You can get both from this plot: the decision is whether two hidden bits stay independent, and the number is the strength of the link between them. The example is a small restricted Boltzmann machine, evaluated exactly, after a Hadamard gate on spin 1. The spin's old bit $g$ is summed out, its new bit is $x$, and a factor $F(x,h)$ is left over for the hidden bits $h_1,h_2$. Here $a_1$ is the spin's old bias, and $W_{11},W_{12}$ are its couplings to them.

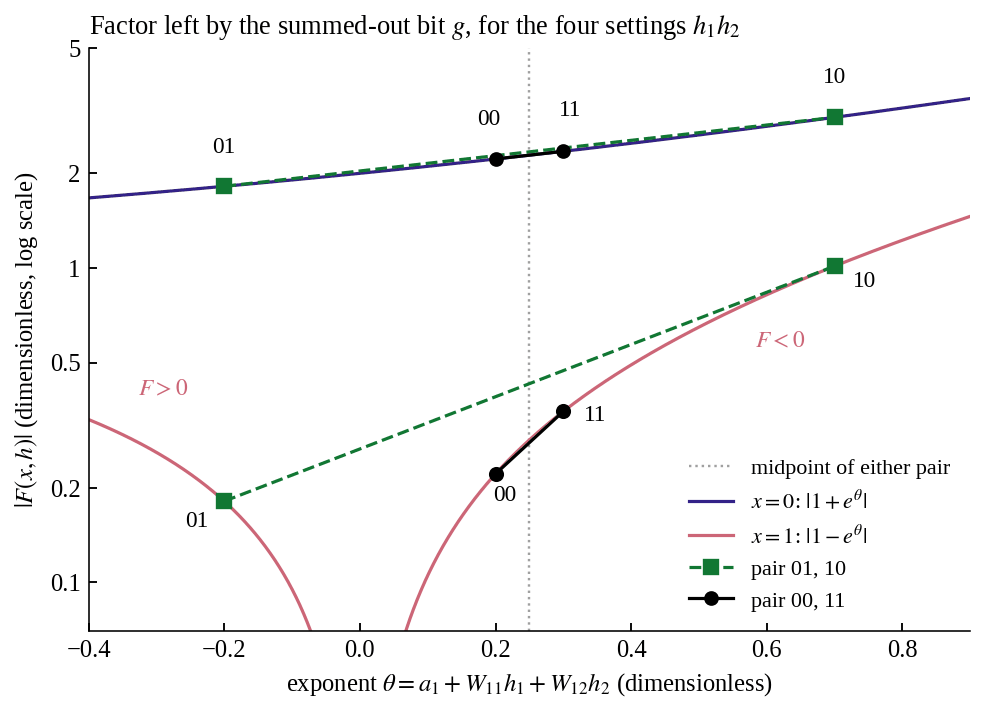

**The decision.** Independence means $F=f_1(h_1)f_2(h_2)$, which requires $F_{11}F_{00}=F_{10}F_{01}$. On a log axis, the midpoint of a chord is the geometric mean of its ends. Both pairs have their midpoint on the dotted line, so compare the black and green chords there. If they cross it at different heights, the bits are linked. Do this separately for the upper and lower curves.

**The number.** Use

$$R=\frac{F_{11}F_{00}}{F_{10}F_{01}}.$$

For its size, read the two chord heights on the dotted line, divide black by green, and square. The lower curve should give you roughly 0.4. On the upper curve the gap is so narrow that $R$ is only slightly below 1.

**The sign.** The axis shows $|F|$, so the sign has to come from the branch labels. Find the one lower marker on the $F>0$ side of the dip. With three negative factors and one positive, $R$ is negative.

A pair link $Jh_1h_2$ in the exponent would give $R=e^J$. The upper curve needs a weak real $J$, while the lower one needs a complex $J$. No single pair link can serve both values of $x$, so the exponent needs a term containing $x$, $h_1$ and $h_2$ together. Keeping $g$ as a hidden bit avoids that term, using only pair links.

This rules out simply deleting $g$ while keeping the old hidden bits and their links. A restricted machine with refitted parameters can still represent this state.